\section*{The critical wavevector when absorption is kept}

A non-absorbing medium of effective electron density $\rho$ reflects X-rays totally up to the wavevector transfer $q_c=4\sqrt{\pi r_e\rho}$, where $r_e$ is the classical electron radius. The assumption examined here is the absence of absorption. At each prompt marked \textbf{Predict}, write down your answer before reading on.

\subsection*{1. Premises and conventions}

A plane wave of vacuum wavelength $\lambda$, wavenumber $k=2\pi/\lambda$ and time dependence $e^{-i\omega t}$ arrives from the vacuum $z<0$. It meets a flat, sharp surface at $z=0$ under the grazing angle $\theta$, measured from the surface. Its electric field is parallel to the surface (s polarisation). The medium fills the half-space $z>0$ and is linear, homogeneous, isotropic and non-magnetic. Units are SI, and the wavevector transfer is $q=2k\sin\theta$.

A free electron of charge $-e$ and mass $m$ in a field $E$ is displaced by $eE/(m\omega^2)$. Free electrons of number density $\rho$ therefore carry the polarisation $-\rho e^2E/(m\omega^2)$, and their relative permittivity is
\begin{equation}
\varepsilon=1-\frac{\rho e^2}{\varepsilon_0m\omega^2}=1-\frac{4\pi r_e\rho}{k^2},
\qquad r_e=\frac{e^2}{4\pi\varepsilon_0mc^2}.
\end{equation}
To include binding, let an atom of species $j$, present with number density $N_j$, respond like $f_{1j}-if_{2j}$ free electrons. This complex number is its forward scattering factor. The density then becomes $\rho-i\rho_a$, with the effective electron density $\rho=\sum_jN_jf_{1j}$ and the absorptive density $\rho_a=\sum_jN_jf_{2j}$. The permittivity is
\begin{equation}
\varepsilon=1-2\delta+2i\beta,\qquad
\delta=\frac{r_e\rho\lambda^2}{2\pi},\qquad
\beta=\frac{r_e\rho_a\lambda^2}{2\pi}.
\label{eq:eps}
\end{equation}
We take Eq.~\eqref{eq:eps} as the definition of $\delta$ and $\beta$, with $0<\delta\ll1$ and $0\le\beta\ll1$. The mean power dissipated per volume by a field of amplitude $E$ is $\omega\varepsilon_0\beta|E|^2$, so positive $\beta$ means absorption. Its strength will be measured by the ratio
\begin{equation}
b=\frac{\beta}{\delta}=\frac{\rho_a}{\rho}.
\end{equation}

\subsection*{2. Where the assumption enters}

The wavevector component along the surface, $k\cos\theta$, is the same on both sides. Inside the medium the depth dependence of the field therefore obeys
\begin{equation}
\frac{d^2E}{dz^2}+k^2\left(\varepsilon-\cos^2\theta\right)E=0.
\end{equation}

\begin{quote}
\textbf{Predict.} Insert $E\propto e^{iq'z/2}$ and express $q'$ through $q$. Does the wavelength appear explicitly in the relation?
\end{quote}

It does not, because the factor $\lambda^2$ in $\delta$ and $\beta$ cancels against $k^2$. The substitution gives $q'^2=4k^2(\sin^2\theta-2\delta+2i\beta)$, which is
\begin{equation}
q'^2=q^2-q_c^2+ibq_c^2,\qquad q_c^2=8k^2\delta=16\pi r_e\rho.
\label{eq:qc}
\end{equation}
Introduce the scaled variables
\begin{equation}
x=\frac{q}{q_c},\qquad w=\frac{q'}{q_c}=\sqrt{x^2-1+ib}=u+iv.
\label{eq:w}
\end{equation}
We choose the root with $u\ge0$ and $v\ge0$, so that the transmitted wave neither travels towards the surface nor grows with depth. Let $r$ and $t$ be the reflected and transmitted amplitudes for unit incident amplitude. Continuity of $E$ and $dE/dz$ requires $1+r=t$ and $x(1-r)=wt$, and hence
\begin{equation}
r=\frac{x-w}{x+w},\qquad t=\frac{2x}{x+w}.
\label{eq:fresnel}
\end{equation}
The reflectivity $R=|r|^2$ falls short of unity by
\begin{equation}
1-R=\frac{4xu}{(x+u)^2+v^2}.
\label{eq:loss}
\end{equation}

\begin{quote}
\textbf{Predict.} Which property of $w$ makes the reflection total? Can $w$ have that property when $b>0$?
\end{quote}

For $x>0$, Eq.~\eqref{eq:loss} gives $R=1$ if and only if $u=0$. The imaginary part of $w^2$ in Eq.~\eqref{eq:w} says that
\begin{equation}
2uv=b.
\label{eq:uv}
\end{equation}
This is where the assumption enters. With $b=0$, one of $u$ and $v$ has to vanish. For $x<1$ it is $u$: the wave is evanescent and the reflection is total. For $x>1$ it is $v$: the wave propagates and $R<1$. Total reflection thus ends at $x=1$, that is at
\begin{equation}
q_c=4\sqrt{\pi r_e\rho},\qquad
\theta_c=\arcsin\sqrt{2\delta}=\sqrt{2\delta}\left[1+\frac{\delta}{3}+O(\delta^2)\right].
\label{eq:crit}
\end{equation}
To leading order $\theta_c=\sqrt{2\delta}$. Over any range of photon energy in which $\rho$ is constant, this angle is proportional to $\lambda$ and $q_c$ is independent of $\lambda$.

With $b>0$, Eq.~\eqref{eq:uv} forbids both $u=0$ and $v=0$. The reflection is then not total at any nonzero angle, and $q_c$ remains as a scale defined by Eq.~\eqref{eq:qc}.

\subsection*{3. The first correction to the reflectivity}

The squared field inside the medium is $|t|^2e^{-z/\Lambda}$, with the penetration depth
\begin{equation}
\Lambda=\frac{1}{q_cv}.
\label{eq:depth}
\end{equation}
Integrate the dissipated power over $z$ and divide by the incident power per surface area, $\tfrac12\varepsilon_0c\sin\theta$ for unit amplitude. The absorbed fraction is
\begin{equation}
A=\frac{2k\beta|t|^2\Lambda}{\sin\theta}=\frac{b|t|^2}{2xv}=\frac{4xu}{|x+w|^2},
\label{eq:abs}
\end{equation}
where the last step uses Eqs.~\eqref{eq:fresnel} and \eqref{eq:uv}. This equals $1-R$ in Eq.~\eqref{eq:loss}, so the missing reflected power is the power dissipated within the medium.

\begin{quote}
\textbf{Predict.} Equation~\eqref{eq:abs} contains the product $\beta\Lambda$. Is the loss proportional to $b$ for small $b$, both below the edge and at $x=1$?
\end{quote}

To decide, put $s=|w|^2=u^2+v^2$ and combine it with $u^2-v^2=x^2-1$:
\begin{equation}
s=\sqrt{(x^2-1)^2+b^2},\qquad u=\sqrt{\frac{s+x^2-1}{2}}.
\end{equation}
Since $|x\mp w|^2=x^2+s\mp2xu$, the reflectivity is
\begin{equation}
R=\frac{x^2+s-2xu}{x^2+s+2xu},\qquad
\ln R=-2\,\mathrm{artanh}\,\frac{2xu}{x^2+s}.
\label{eq:R}
\end{equation}

Below the edge, for $b\ll1-x^2$, we have $s=1-x^2+O(b^2)$ and $v=\sqrt{1-x^2}+O(b^2)$. Then $u=b/(2v)$ gives
\begin{equation}
\ln R=-\frac{2bx}{\sqrt{1-x^2}}+O(b^3).
\label{eq:below}
\end{equation}
Here the loss is linear in $b$, because the penetration depth is unchanged to first order.

At $x=1$ that expansion is unavailable. Instead $s=b$ and $u=v=\sqrt{b/2}$, so that
\begin{equation}
\ln R=-2\,\mathrm{artanh}\,\frac{\sqrt{2b}}{1+b}=-2\sqrt{2b}+O(b^{3/2}).
\label{eq:at}
\end{equation}
The loss now goes as $\sqrt b$. Absorption itself sets the penetration depth at this point, $\Lambda\propto b^{-1/2}$, and the product $\beta\Lambda$ is proportional to $b^{1/2}$.

Above the edge, for $b\ll x^2-1$, both $s$ and $u$ are power series in $b^2$, so $R$ has no term linear in $b$. For small $b$ the correction is therefore of lowest order at the edge, the feature from which $q_c$ is to be read.

\subsection*{4. The first correction to the edge position}

Without a range of total reflection, the edge needs a new definition. We define it as the point $q_*$ at which $\ln R$, plotted against $q$, falls most steeply.

\begin{quote}
\textbf{Predict.} Absorption lowers the reflectivity below $q_c$. Does $q_*$ lie below or above $q_c$, and is its displacement of order $\sqrt b$ or of order $b$?
\end{quote}

Differentiate $\ln r$ from Eq.~\eqref{eq:fresnel}, using $dw/dx=x/w$:
\begin{equation}
\frac{d\ln r}{dx}=\frac{1-x/w}{x-w}-\frac{1+x/w}{x+w}=-\frac{2}{w}.
\end{equation}
Because $\ln R=2\,\mathrm{Re}\ln r$, it follows that
\begin{equation}
\frac{d\ln R}{dx}=-4\,\mathrm{Re}\,\frac1w,\qquad
\frac{d^2\ln R}{dx^2}=4x\,\mathrm{Re}\,\frac{1}{w^3}.
\label{eq:slope}
\end{equation}
For $b=0$ the slope is zero below $x=1$ and diverges as $x$ approaches 1 from above, so the new definition returns $q_c$. For $b>0$ the slope is finite and negative everywhere, and $R$ falls monotonically.

Write $w^2=se^{i\varphi}$ with $0<\varphi<\pi$. Then $\cot\varphi=(x^2-1)/b$, so $\varphi$ decreases as $x$ grows. The second derivative in Eq.~\eqref{eq:slope} becomes $4xs^{-3/2}\cos(3\varphi/2)$. It is negative for $\varphi>\pi/3$ and positive for $\varphi<\pi/3$. The steepest descent is thus at $\varphi=\pi/3$, where $x^2-1=b/\sqrt3$:
\begin{equation}
q_*=q_c\sqrt{1+\frac{b}{\sqrt3}}=4\sqrt{\pi r_e\left(\rho+\frac{\rho_a}{\sqrt3}\right)},
\qquad
\sin^2\theta_*=2\delta+\frac{2\beta}{\sqrt3}.
\label{eq:star}
\end{equation}
No expansion in $b$ was used to reach Eq.~\eqref{eq:star}. Expanding it now gives the first correction and the term after it:
\begin{equation}
\frac{q_*-q_c}{q_c}=\frac{b}{2\sqrt3}-\frac{b^2}{24}+O(b^3).
\label{eq:shift}
\end{equation}
The edge moves upward, and by an amount of order $b$. The two orders are consistent: absorption rounds the edge over the interval $|x^2-1|\sim b$, and within that interval $|w|$, which sets the loss, is of order $\sqrt b$.

Two consequences follow. First, inserting $q_*$ into the absorption-free formula yields the apparent density
\begin{equation}
\rho_{\mathrm{app}}=\frac{q_*^2}{16\pi r_e}=\rho\left(1+\frac{b}{\sqrt3}\right),
\label{eq:app}
\end{equation}
which is too high. Second, a constant $\rho$ no longer makes the edge independent of wavelength, since any change of $\rho_a$ with photon energy moves $q_*$.

\subsection*{5. Size in a model gate oxide}

Take a photon energy of 10 keV, so that $\lambda=0.1240$ nm. A model gate oxide stands in for a hafnium oxide dielectric. It has an assumed effective electron density $\rho=2200\ \mathrm{nm^{-3}}$ and an assumed ratio $b=0.1$ at this energy. All the numbers below belong to this model.

Equation~\eqref{eq:eps} gives $10^6\delta=15.2$ and $10^6\beta=1.52$. The absorption-free result, Eq.~\eqref{eq:crit}, is
\begin{equation}
q_c=0.5582\ \mathrm{nm^{-1}},\qquad \theta_c=0.3156^\circ.
\end{equation}

\begin{quote}
\textbf{Predict.} With $\beta$ this small, is the reflectivity at $q_c$ still above one half? By what percentage does the edge move?
\end{quote}

The controlling parameter is the ratio $b$, and at the edge it enters through its square root. The table gives $R$ in percent. Its third column exponentiates the leading terms of Eqs.~\eqref{eq:below} and \eqref{eq:at}; at $x=2$ there is no linear term to add.

\begin{center}
\begin{tabular}{cccc}
\hline
$x$ & no absorption & leading correction & full Eq.~\eqref{eq:R} \\
\hline
$1/2$ & 100 & 89.1 & 89.2 \\
$1$ & 100 & 40.9 & 42.2 \\
$2$ & 0.515 & 0.515 & 0.520 \\
\hline
\end{tabular}
\end{center}

At $q_c$ the model absorbs more than half of the incident power. Its steepest point, from Eq.~\eqref{eq:star}, lies at
\begin{equation}
q_*=0.5741\ \mathrm{nm^{-1}},\qquad \theta_*=0.3246^\circ.
\end{equation}
The relative shift of the wavevector is 2.85\,\%, and the first term of Eq.~\eqref{eq:shift} gives 2.89\,\%. By Eq.~\eqref{eq:app}, the apparent density is too high by 5.77\,\%. The small-angle correction $\delta/3$ in Eq.~\eqref{eq:crit} is 5.06 parts per million, so the absorption shift is more than a thousand times larger.

Suppose that at a second photon energy the model has the same $\rho$ and an assumed ratio $b=0.05$. Then $q_c$ is unchanged, while $q_*$ becomes $0.5662\ \mathrm{nm^{-1}}$.

The sign and size of the shift are tied to the definition of the edge. For $b=0.1$, solving Eq.~\eqref{eq:R} for $R=1/2$ gives $x=0.978$, a point below $q_c$, whereas $q_*$ lies above it.

The scaled wavevector transfer $x=q/q_c$ runs across the edge in the figure, which shows Eq.~\eqref{eq:R} on a logarithmic axis for $b=0$, $b=0.05$ and $b=0.1$. Without absorption $R$ stays at unity up to a sharp corner at $x=1$, while absorption rounds that corner and lowers $R$ well before it. The curve for $b=0.1$ has already crossed the horizontal line $R=1/2$ when it reaches $x=1$, but it falls most steeply only at the vertical line, $x=1.028$.

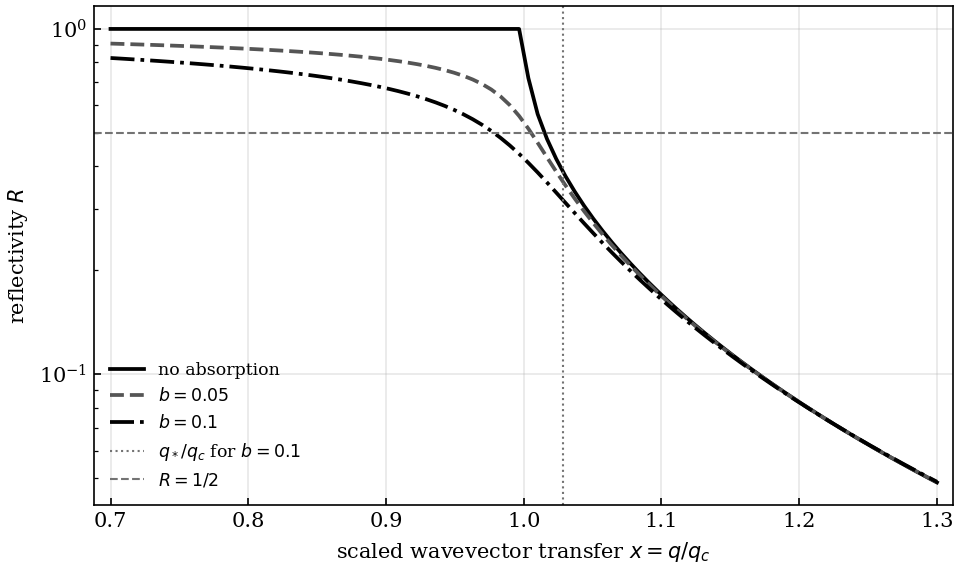

\subsection*{6. Recovering the true critical wavevector}

\begin{quote}
\textbf{Predict.} The position $q_*$ fixes the combination $\rho+\rho_a/\sqrt3$. Which other feature of the same curve separates the two densities?
\end{quote}

The steepness does. At $\varphi=\pi/3$ we have $s=2b/\sqrt3$ and $\mathrm{Re}(1/w)=\cos(\pi/6)/\sqrt s$. Equation~\eqref{eq:slope} then gives the slope $d\ln R/dx=-\sqrt{6\sqrt3/b}$. Multiplying its magnitude by $x=q_*/q_c$ produces a quantity that can be read from the curve without knowing $q_c$:
\begin{equation}
S=-\left.\frac{d\ln R}{d\ln q}\right|_{q_*},\qquad S^2=6+\frac{6\sqrt3}{b}.
\end{equation}
Solve for $b$ and insert the result into Eq.~\eqref{eq:star}:
\begin{equation}
b=\frac{6\sqrt3}{S^2-6},\qquad q_c=q_*\sqrt{1-\frac{6}{S^2}}.
\label{eq:invert}
\end{equation}
A constant factor multiplying $R$ changes neither $q_*$ nor $S$, so this inversion needs no absolute intensity scale. The model with $b=0.1$ has $S=10.48$, and the factor that takes $q_*$ back to $q_c$ is 0.9723.

\subsection*{7. The depth that the result refers to}

Equations~\eqref{eq:star} and \eqref{eq:invert} rest on s polarisation, a sharp flat surface and a homogeneous half-space.

\begin{quote}
\textbf{Predict.} Without absorption, $\Lambda$ diverges at the edge. How deep does the field reach at $q_*$ when absorption is kept?
\end{quote}

At that point $v=\sqrt s\,\sin(\pi/6)=\sqrt{b/(2\sqrt3)}$, and Eq.~\eqref{eq:depth} gives, for $b=0.1$,
\begin{equation}
\Lambda_*=\frac{1}{q_c}\sqrt{\frac{2\sqrt3}{b}}=10.5\ \mathrm{nm}.
\end{equation}
In a layer of thickness $d$, a wave that travels to the lower interface and back is attenuated in amplitude by the propagation factor $|e^{iq'd}|=e^{-d/\Lambda_*}$. For a gate layer with $d=3$ nm this factor is 0.75, so absorption does not hide the lower interface and the half-space premise is not met. The shift of 2.85\,\% is the result for a half-space of the model oxide.